**Student:** A singlet prepared at fixed exchange $J$ oscillates without damping in every single run. Where can a decay of the averaged signal come from?

**Lecturer:** From the spread of frequencies between runs. Let the difference of the two Zeeman splittings vary from run to run as a Gaussian of mean zero and standard deviation $s$. I claim that the averaged singlet probability $\langle P_S\rangle$ then settles to a plateau $P_\infty$, and that about this plateau it oscillates with an amplitude that falls as a power law:

$$\langle P_S\rangle-P_\infty\propto t^{-3/2}\cos\!\left(\frac{Jt}{\hbar}+\frac{3\pi}{4}\right),\qquad t\gg\frac{\hbar J}{s^2},\;\; t\gg\frac{\hbar}{J}.$$

Two levels are enough to show it. Take a model double dot in silicon with one electron per dot, each held in one orbital and one valley state, so that the two spins alone are free. With dimensionless spin operators,

$$H=J\,\mathbf s_1\!\cdot\!\mathbf s_2+B\,(s_{1z}+s_{2z})+\tfrac{\Delta}{2}(s_{1z}-s_{2z}),\qquad J>0 .$$

Here $B$ is the mean Zeeman splitting and $\Delta$ the difference of the two Zeeman splittings, which I call the gradient energy. $\Delta$ is constant within a run. From run to run it is drawn from a Gaussian of mean zero and standard deviation $s$, while $J$ stays fixed.

**Student:** That is four levels, not two.

**Lecturer:** The singlet $|S\rangle=(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ and the triplet $|T_0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$ form a closed block. The $B$ term vanishes on both, and $(s_{1z}-s_{2z})|S\rangle=|T_0\rangle$. In the order $S,T_0$ the block is

$$H=-\frac J4+\frac12\begin{pmatrix}-J&\Delta\\ \Delta&J\end{pmatrix}.$$

The square of the matrix, including its factor $\tfrac12$, is $\Omega^2/4$ times the identity, with $\Omega=\sqrt{J^2+\Delta^2}$. The amplitude to remain in $S$ is therefore, up to a phase, $\cos(\Omega t/2\hbar)+i(J/\Omega)\sin(\Omega t/2\hbar)$, and

$$P_S=1-\frac{\Delta^2}{\Omega^2}\sin^2\frac{\Omega t}{2\hbar}
=1-\frac{\Delta^2}{2\Omega^2}+\frac{\Delta^2}{2\Omega^2}\cos\frac{\Omega t}{\hbar}.$$

**Student:** Could we make the model smaller still, and let $\Delta$ take just the two values $\pm s$? The mean and the deviation would be the same.

**Lecturer:** Both values give the same $\Omega$, so the average would be one cosine of constant amplitude. The decay needs a continuous distribution. Two levels and one Gaussian number are what we keep.

### The saturation value

**Student:** Then what does the signal settle to? I would have guessed one half.

**Lecturer:** The averaged cosine term tends to zero at long times by the Riemann–Lebesgue lemma, because $\Omega$ has an integrable density. What remains is

$$P_\infty=\frac12+\frac12\left\langle\frac{J^2}{J^2+\Delta^2}\right\rangle .$$

Write the fraction as $J^2\int_0^\infty e^{-\lambda(J^2+\Delta^2)}d\lambda$. The Gaussian average of $e^{-\lambda\Delta^2}$ is $(1+2\lambda s^2)^{-1/2}$. With $w^2=(1+2\lambda s^2)J^2/(2s^2)$ the remaining integral becomes

$$\sqrt2\,\frac Js\,e^{J^2/2s^2}\int_{J/\sqrt2 s}^{\infty}e^{-w^2}dw ,$$

and therefore

$$P_\infty=\frac12+\sqrt{\frac{\pi}{8}}\,\frac Js\,e^{J^2/2s^2}\,\mathrm{erfc}\!\left(\frac{J}{\sqrt2\,s}\right).$$

**Student:** For $J\gg s$ that is a huge exponential times a tiny error function. How do I see its size?

**Lecturer:** Set $y=\Delta^2/J^2$ and use $y-y^2\le y/(1+y)\le y$. Since $\langle y\rangle=s^2/J^2$ and $\langle y^2\rangle=3s^4/J^4$,

$$\frac{s^2}{2J^2}-\frac{3s^4}{2J^4}\;\le\;1-P_\infty\;\le\;\frac{s^2}{2J^2}.$$

Strong exchange pins the state near the singlet. Take an assumed $J=$ 0.001 meV and an assumed $s=$ 0.0001 meV. Then $P_\infty=$ 0.99514, and the shortfall $1-P_\infty$ is 0.00486, against 0.00500 from $s^2/2J^2$.

### The decay, solved in closed form

**Student:** A Gaussian distribution should give a Gaussian decay. Why a power law?

**Lecturer:** You would get a Gaussian if the frequency were linear in $\Delta$ and the amplitude were the same in every run. Here $\Omega$ has a minimum at $\Delta=0$, where it is quadratic. Measure the excess over that minimum by a number $v$, and define

$$r=\frac sJ,\qquad \Omega=J(1+r^2v),\qquad \tau=\frac{Jt}{\hbar},\qquad \theta=r^2\tau=\frac{s^2t}{\hbar J}.$$

Then $\Delta^2=2s^2v(1+r^2v/2)$ and $d\Delta=s^2(1+r^2v)\,dv/\Delta$ for $\Delta>0$. The negative gradients double the result. For the oscillating part $q(t)=\langle P_S\rangle-P_\infty$ this gives

$$q=\frac{r^2}{\sqrt\pi}\int_0^\infty\!\sqrt v\,e^{-v}h(v)\cos(\tau+\theta v)\,dv,\qquad
h=\frac{\sqrt{1+r^2v/2}}{1+r^2v}\,e^{-r^2v^2/2}.$$

No approximation has been made so far. For strong exchange, $r\ll1$, replace $h$ by 1. The integral is then a gamma function:

$$q_0=\frac{r^2}{2}\,\mathrm{Re}\frac{e^{i\tau}}{(1-i\theta)^{3/2}}
=\frac{s^2}{2J^2}\,\frac{\cos\!\left(\tau+\tfrac32\arctan\theta\right)}{(1+\theta^2)^{3/4}} .$$

**Student:** You dropped $h$ inside an oscillating integral. At long times a small error in the phase might grow.

**Lecturer:** It can be bounded for all times at once. Since $0<h\le1$, the difference $|q-q_0|$ is largest when the cosine is replaced by 1, which is the case $t=0$. There $q_0=r^2/2$, and $q=1-P_\infty$ because the run starts in $S$. The inequality for $P_\infty$ then gives

$$|q-q_0|\le\frac{s^2}{2J^2}-(1-P_\infty)\le\frac{3s^4}{2J^4}.$$

**Student:** A fixed bound does not help once $q$ itself has decayed below it.

**Lecturer:** Correct, so the tail needs its own argument. The function $f(v)=e^{-v}h(v)$ is smooth for $v\ge0$ and decays with all its derivatives. The large-$\theta$ expansion of $\int_0^\infty\sqrt v\,f(v)e^{i\theta v}dv$ comes from the endpoint $v=0$:

$$f(0)\,\Gamma(\tfrac32)\,\frac{e^{3\pi i/4}}{\theta^{3/2}}+f'(0)\,\Gamma(\tfrac52)\,\frac{e^{5\pi i/4}}{\theta^{5/2}}+\dots$$

With $f(0)=1$ and $f'(0)=-(1+3r^2/4)$,

$$q=A\left[\cos\phi+\rho\sin\phi+\dots\right],\qquad \phi=\frac{Jt}{\hbar}+\frac{3\pi}{4},$$

$$A=\frac{r^2}{2\theta^{3/2}}=\frac{\hbar^{3/2}}{2s\sqrt J\,t^{3/2}},\qquad
\rho=\frac32\left(\frac{\hbar J}{s^2t}+\frac{3\hbar}{4Jt}\right).$$

The leading term depends on $f(0)$ alone, and $h(0)=1$. So $q_0$ and $q$ have the same leading tail.

**Student:** And the two conditions on the time?

**Lecturer:** They are the two terms of $\rho$: $t\gg\hbar J/s^2$ and $t\gg\hbar/J$. The higher terms bring further powers of the same two ratios, because $h$ depends on $v$ through $r^2v$ and $r^2v^2$, while $r^2/\theta=1/\tau$. The tail therefore holds for any fixed ratio $J/s$. When $J\gg s$ the first condition implies the second. In our example $\hbar/J$ is 0.658 ns and $\hbar J/s^2$ is 65.8 ns.

The envelope of the closed form $q_0$ is nearly flat at first and bends over into the straight line of the power law $A$ beyond $t=\hbar J/s^2$. Both amplitudes are plotted against time in units of $s^2/2J^2$, on logarithmic axes, with $J=$ 0.001 meV and $s=$ 0.0001 meV held fixed. Well before $\hbar J/s^2$ the power law lies far above the envelope.

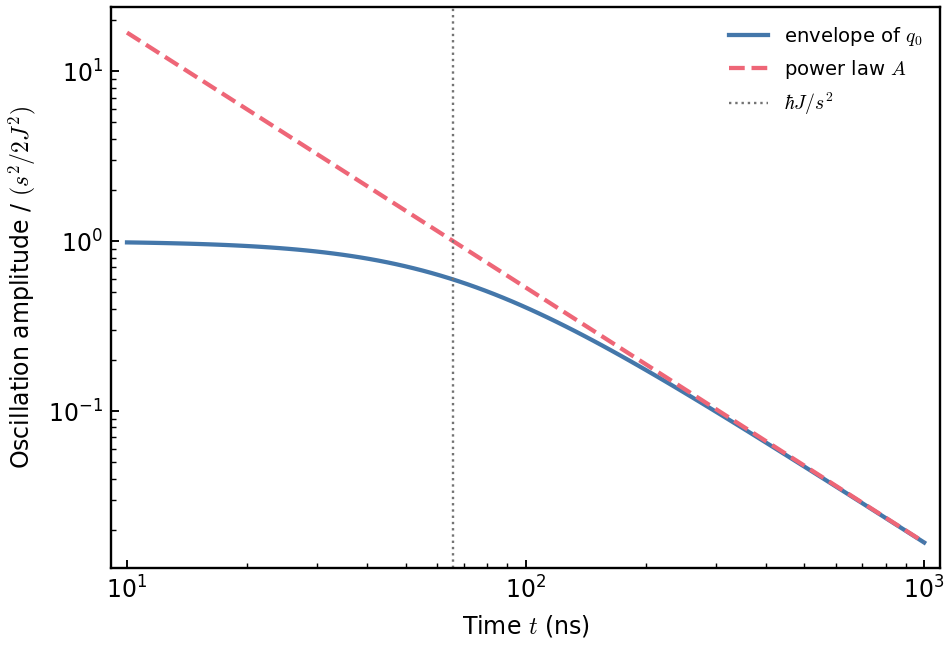

### Numbers against the claim

**Student:** Show me that the average really does this.

**Lecturer:** Compare at the crests of the predicted cosine, $\phi=2\pi n$, that is $t_n=(2\pi n-3\pi/4)\hbar/J$. The table gives the oscillating part in units of $s^2/2J^2$. The column "average" is the Gaussian average of the two-level result, integrated numerically over $\Delta$.

| $n$ | $t_n$ (ns) | $\theta$ | average $q$ | closed form $q_0$ | power law $A\cos\phi$ |
|---|---|---|---|---|---|
| 16 | 64.6 | 0.982 | 0.213 | 0.223 | 1.03 |
| 80 | 329 | 5.00 | 0.0830 | 0.0830 | 0.0894 |
| 240 | 991 | 15.1 | 0.0170 | 0.0170 | 0.0171 |

**Student:** In the first row the power law is off by a factor of 4.8.

**Lecturer:** There $t$ is comparable to $\hbar J/s^2$, so the condition for the tail is not met. The closed form $q_0$ does not need that condition, and it follows the average within the bound. In the last row the power law differs from the average by 0.83 percent.

**Student:** At a crest you see the amplitude. A wrong phase could hide there.

**Lecturer:** Then wait a quarter period after the last crest, so that $\phi=2\pi n+\pi/2$. The leading cosine is zero, and the expansion predicts $q=A\rho$. In the units of the table that is 0.00171, and the numerical average gives 0.00170. A phase other than $3\pi/4$ would leave a piece of the leading term there.

**Student:** One thing still bothers me. The visibility grows as $s^2$, yet your tail has $s$ in the denominator. Does a wider distribution help or hurt?

**Lecturer:** Both, in order. At fixed $t$ and $J$, within strong exchange, the envelope of $q_0$ is

$$\frac{s^2}{2J^2}(1+\theta^2)^{-3/4}=\frac{\hbar}{2Jt}\,\frac{\theta}{(1+\theta^2)^{3/4}},\qquad \theta\propto s^2 .$$

For small $\theta$ it grows as $s^2$, because larger gradients tilt the rotation axis further. For large $\theta$ it falls as $1/s$, because fewer runs have $|\Delta|$ below about $\sqrt{\hbar J/t}$, the range that is still in phase. Setting the derivative to zero gives $1+\theta^2=\tfrac32\theta^2$, so the envelope peaks at $\theta=\sqrt2$.

**Student:** So where does the exponent $3/2$ come from, in one line?

**Lecturer:** Near $\Delta=0$ the density of frequencies goes as $(\Omega-J)^{-1/2}$ and the visibility as $(\Omega-J)$. Their product is a square root at the edge $\Omega=J$, and a square-root edge has a Fourier transform that falls as $t^{-3/2}$ with phase $3\pi/4$. The two-level model thus gives both parts of the claim: the plateau $P_\infty$, and about it the oscillation

$$\langle P_S\rangle-P_\infty\simeq\frac{\hbar^{3/2}}{2s\sqrt J\,t^{3/2}}\cos\!\left(\frac{Jt}{\hbar}+\frac{3\pi}{4}\right),\qquad t\gg\frac{\hbar J}{s^2},\;\; t\gg\frac{\hbar}{J}.$$